# Pressure rise of a growing silica cake: which diameter goes in?

A bag filter takes silica powder out of treated exhaust gas. At constant gas flow, the collected powder forms a cake whose pressure drop grows linearly in time:

$$\Delta P=\frac{180\,\mu\,(1-e)\,c\,U^2\,t}{\rho_p\,d^2\,e^3}.$$

The time to a fixed cake pressure drop therefore scales as $U^{-2}$. The diameter enters squared, so a wrong choice of diameter costs more than a wrong choice of most other inputs of the same relative size. This page works through one such choice: the diameter of the airborne aggregates in place of that of the primary particles between which the gas flows.

## Conventions and premises

| Symbol | Meaning |
|---|---|
| $U$ | face velocity: gas volume flow divided by bag area |
| $c$ | dust mass per gas volume, at the same gas state as $U$ |
| $t$ | time since the bag was free of cake |
| $\Delta P$ | pressure drop across the cake, without the cloth |
| $L$ | cake thickness |
| $e$ | total void fraction of the cake |
| $\rho_p$ | density of the solid in a primary particle |
| $d$ | diameter of a primary particle |
| $D$ | outer diameter of an airborne aggregate |
| $\mu$ | gas viscosity |

The premises are:

1. The bag collects all the dust, and $c$ is constant.
2. The cake is flat and incompressible: $e$ is the same everywhere and at all times.
3. The gas has constant density and viscosity. Its flow in the pores is slow, viscous and without slip at the walls.
4. Primary particles are equal spheres that touch at points.
5. The aggregates merge on landing. The cake is a homogeneous packing of primary particles, with no wider channels left between former aggregates.
6. The Kozeny constant is 5. Its place in the flow law is shown below.

The model system has these values:

| Input | Value | Status |
|---|---|---|
| $U$ | 2 cm/s | given |
| $c$ | 1 g/m³ | given |
| limit of cake pressure drop, $\Delta P^*$ | 1500 Pa | given |
| $d$ | 1000 nm | assumed |
| $D$ | 5000 nm | assumed |
| $e$ | 0.7 | assumed |
| $\rho_p$ | 2000 kg/m³ | assumed |
| $\mu$ | 2 × 10⁻⁵ Pa s | assumed |

All numerical results below belong to this model.

## Wrong attempt

> **This attempt is wrong. Its final formula and its cleaning interval must not be used.**

**Step 1.** In time $t$, each unit of bag area receives the dust mass $cUt$. A cake of thickness $L$ holds the mass $\rho_p(1-e)L$ per area, so

$$L=\frac{cUt}{\rho_p(1-e)}.$$

**Step 2.** The dust reaches the bag as aggregates of diameter $D$. The cake is therefore treated as a bed of spheres of diameter $D$, with solid surface per solid volume

$$a_{\text{wrong}}=\frac{6}{D}.$$

**Step 3.** The Carman–Kozeny law with this surface gives

$$\left(\frac{\Delta P}{L}\right)_{\text{wrong}}=\frac{180\,\mu U(1-e)^2}{D^2e^3}.$$

**Step 4.** Multiplying by $L$ gives

$$\Delta P_{\text{wrong}}=\frac{180\,\mu(1-e)cU^2t}{\rho_pD^2e^3}.$$

The attempt then predicts that the cake reaches 1500 Pa after 16.5 hours. **This answer is wrong.**

## The symptom: surface has gone missing

Take any deposited mass $w=cUt$ per bag area. Its solid volume per bag area is $w/\rho_p$. A sphere of diameter $d$ has surface $\pi d^2$ and volume $\pi d^3/6$, so the primary particles in the deposit carry the surface

$$A=\frac{6w}{\rho_pd}$$

per bag area. Point contacts remove no area from this sum. Since the gas flows between the primary particles, all of $A$ is wetted.

Step 2 of the attempt supplies

$$A_{\text{wrong}}=\frac{6w}{\rho_pD}$$

for the same mass. The fraction $1-d/D$ of the surface, here 80 %, has disappeared from the account, although no particle has left the cake.

A second check shows the same fault without any surface calculation. Let two dust streams contain equal primary particles, one in aggregates of diameter $D$, the other in aggregates of diameter $2D$. Let both build homogeneous cakes with the same $e$ and the same $w$. By premise 5, the cakes have the same pore structure, so at equal $U$ they have the same pressure drop. The attempt gives pressure drops that differ by a factor of 4. It still depends on a length that the landing has erased.

A check of the velocity exponent doesn't reveal the fault. The wrong formula also contains $U^2t$, so it too gives a time proportional to $U^{-2}$.

## The faulty line

The faulty line is

$$a_{\text{wrong}}=\frac{6}{D}.$$

It takes the size of the objects that arrive for the size of the objects that bound the flow. Under premises 4 and 5, the correct line is

$$a=\frac{6}{d}.$$

The mass balance in step 1 is sound under the premises, with a small term for the motion of the cake surface that the next section derives. Steps 3 and 4 carry the wrong surface forward without adding another error.

## Mended derivation

### 1. Cake thickness

The upper surface of the cake moves towards the arriving dust at the speed $v=dL/dt$. With the dust moving at $U$, it meets the cake at the relative speed $U+v$. Mass conservation gives

$$\rho_p(1-e)v=c(U+v),\qquad v=\frac{cU}{\rho_p(1-e)-c}.$$

Leaving $v$ out of the arriving flux gives the simpler result

$$v\simeq\frac{cU}{\rho_p(1-e)}.$$

Relative to this simpler value, the full expression is larger by the fraction $c/[\rho_p(1-e)-c]$, which is 1.7 × 10⁻⁶ here. We drop this term and integrate from $L=0$:

$$L=\frac{cUt}{\rho_p(1-e)}.$$

### 2. Pore radius from void and surface

The wetted surface per cake volume is the surface per solid volume times the solid fraction:

$$S=\frac{6(1-e)}{d}.$$

Represent the pores by equal round tubes of radius $r_0$. Let $n$ tubes cross each unit of face area, and let each tube be longer than the cake thickness by the factor $\tau$. The void fraction and the surface per volume of this tube model are

$$e=n\pi r_0^2\tau,\qquad S=2n\pi r_0\tau.$$

Their ratio fixes the radius:

$$r_0=\frac{2e}{S}=\frac{e\,d}{3(1-e)}.$$

This is where the diameter enters the flow law. The correct radius is 778 nm, while the attempt in effect used 3890 nm.

### 3. Flow through the tubes

A pressure drop $\Delta P$ acts along a tube of length $\tau L$. Poiseuille's law gives the volume flow in one tube as

$$q=\frac{\pi r_0^4}{8\mu}\frac{\Delta P}{\tau L}.$$

The face velocity is $U=nq$. With $n=e/(\pi r_0^2\tau)$,

$$U=\frac{e\,r_0^2}{8\mu\tau^2}\frac{\Delta P}{L}.$$

Solving for the pressure gradient and inserting $r_0=2e/S$ gives

$$\frac{\Delta P}{L}=2\tau^2\,\frac{\mu US^2}{e^3}.$$

The factor $2\tau^2$ is the Kozeny constant of the tube model. Premise 6 sets it to 5, which corresponds to $\tau^2=5/2$. Since $S^2=36(1-e)^2/d^2$, the numerical coefficient is $5\times36=180$:

$$\frac{\Delta P}{L}=\frac{180\,\mu U(1-e)^2}{d^2e^3}.$$

### 4. Pressure rise and time to the limit

Multiplication by the cake thickness cancels one factor of $1-e$:

$$\boxed{\Delta P=\frac{180\,\mu(1-e)cU^2t}{\rho_pd^2e^3}}$$

Setting $\Delta P=\Delta P^*$ gives the time to the limit:

$$t^*=\frac{\rho_pd^2e^3\,\Delta P^*}{180\,\mu(1-e)cU^2}.$$

At fixed $c$, $e$, $d$, $\rho_p$, $\mu$ and $\Delta P^*$, this is proportional to $U^{-2}$.

The two factors of $U$ have separate origins. One comes from the friction of the gas that flows now. The other comes from the dust that earlier gas has brought. Written with the deposited mass $w$, the result is

$$\Delta P=\frac{180\,\mu(1-e)}{\rho_pd^2e^3}\,U\,w.$$

If the face velocity suddenly doubles, $w$ doesn't jump, so the cake pressure drop doubles at once. From then on it rises four times as fast as before, because both the friction per deposited mass and the rate of deposition have doubled.

### 5. Primary particles of several sizes

The diameter entered through the surface per solid volume alone. For a mixture with $n_i$ spheres of diameter $d_i$, the same step gives

$$a=\frac{6}{d_{32}},\qquad d_{32}=\frac{\sum_i n_id_i^3}{\sum_i n_id_i^2}.$$

Within the tube model, $d_{32}$ replaces $d$ in the result. The sums run over primary particles, not over aggregates.

## Size of the error

Dividing the wrong result by the mended one at equal time gives

$$\frac{\Delta P_{\text{wrong}}}{\Delta P}=\left(\frac dD\right)^2,\qquad
\frac{t^*_{\text{wrong}}}{t^*}=\left(\frac Dd\right)^2.$$

For the model silica, the time is too long by a factor of 25.

| Quantity | Wrong attempt | Mended result |
|---|---:|---:|
| rate of pressure rise, Pa/s | 0.0252 | 0.630 |
| time to 1500 Pa, hours | 16.5 | 0.662 |
| pressure drop at the mended $t^*$, Pa | 60 | 1500 |
| wetted area per bag area at the mended $t^*$ | 28.6 | 143 |

The mended interval is 39.7 minutes. At that moment the cake is 7.94 × 10⁴ nm thick and has reached its limit, while the wrong formula still reports 60 Pa. A cleaning schedule based on the attempt would thus start the cleaning far too late.

The face velocity $U$ is varied in the plot of the time to 1500 Pa, with $c$ fixed at 1 g/m³, $d$ at 1000 nm, $D$ at 5000 nm and the other inputs at their model values. On logarithmic axes both results are straight lines with the same slope of −2, so the slope doesn't show which diameter is right. The fault appears in the height: the wrong line lies above the mended one by a factor of 25 at every velocity.

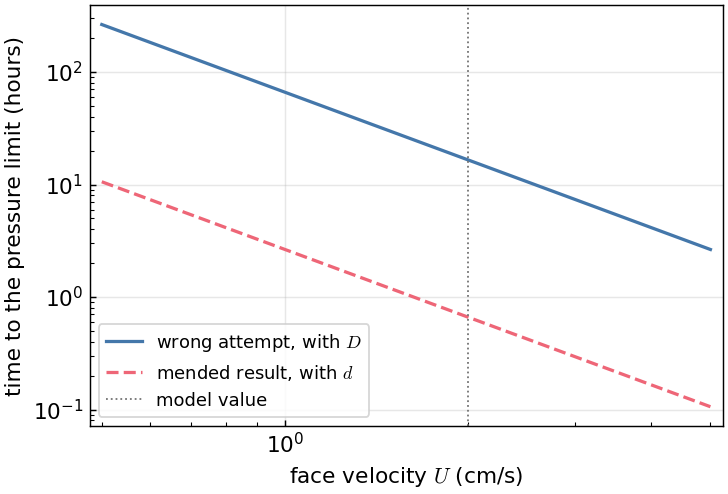

## When the aggregate diameter does belong

Now replace premise 5 by a different one: the aggregates survive as impermeable balls of diameter $D$, and the gas flows round them. Let $e_a$ be the void fraction inside an aggregate and $e_o$ the void fraction between aggregates. The solid fractions multiply:

$$1-e=(1-e_o)(1-e_a).$$

The gas can use the outer voids alone, so $D$ must be paired with $e_o$. The thickness for a deposited mass $w$ is

$$L=\frac{w}{\rho_p(1-e_o)(1-e_a)},$$

and the Carman–Kozeny law gives

$$\Delta P_{\text{balls}}=\frac{180\,\mu(1-e_o)Uw}{\rho_p(1-e_a)D^2e_o^3}.$$

The attempt paired $D$ with the total void fraction $e$. Compared with it, the result for balls is larger by

$$\frac{\Delta P_{\text{balls}}}{\Delta P_{\text{wrong}}}=\frac{1}{(1-e_a)^2}\left(\frac{e}{e_o}\right)^3.$$

For an assumed $e_a$ of 0.5, the outer void fraction is 0.40 and this factor is 21.4. The attempt therefore fails for this cake too. A diameter and a void fraction have to describe the same set of pores.

## Exercises

**1. A step in gas flow.** The filter runs at 2 cm/s for half of $t^*$. Then the face velocity doubles. How much longer does the cake take to reach the limit?

*Answer.* No time at all. After half of $t^*$ the cake pressure drop is $\Delta P^*/2$. Doubling $U$ at unchanged $w$ raises it to $\Delta P^*$ at once.

**2. Added dilution gas.** Clean gas doubles the total gas flow. The dust feed, the bag area and the gas viscosity stay the same. What is the new time to the limit?

*Answer.* The face velocity becomes $2U$ and the concentration $c/2$. Since $t^*\propto1/(cU^2)$, the time halves, to 19.8 minutes. At a fixed dust feed the product $cU$ is constant, so the time scales as $U^{-1}$. The exponent $-2$ belongs to a fixed concentration.

**3. Reading a diameter from a pressure drop.** A cake of impermeable balls has the values of the previous section. Someone inserts its pressure drop into the formula for a homogeneous cake with the same $e$ and solves for $d$. What comes out?

*Answer.* Equating the two pressure drops at equal $U$ and $w$ gives

$$d_{\text{fit}}=D(1-e_a)\left(\frac{e_o}{e}\right)^{3/2},$$

which is 1080 nm. This lies within a tenth of the primary diameter of 1000 nm, although the gas in this cake never passes between primary particles. For these values, a fitted diameter near $d$ doesn't prove that the cake is homogeneous. The pore structure has to be established separately before the diameter is chosen.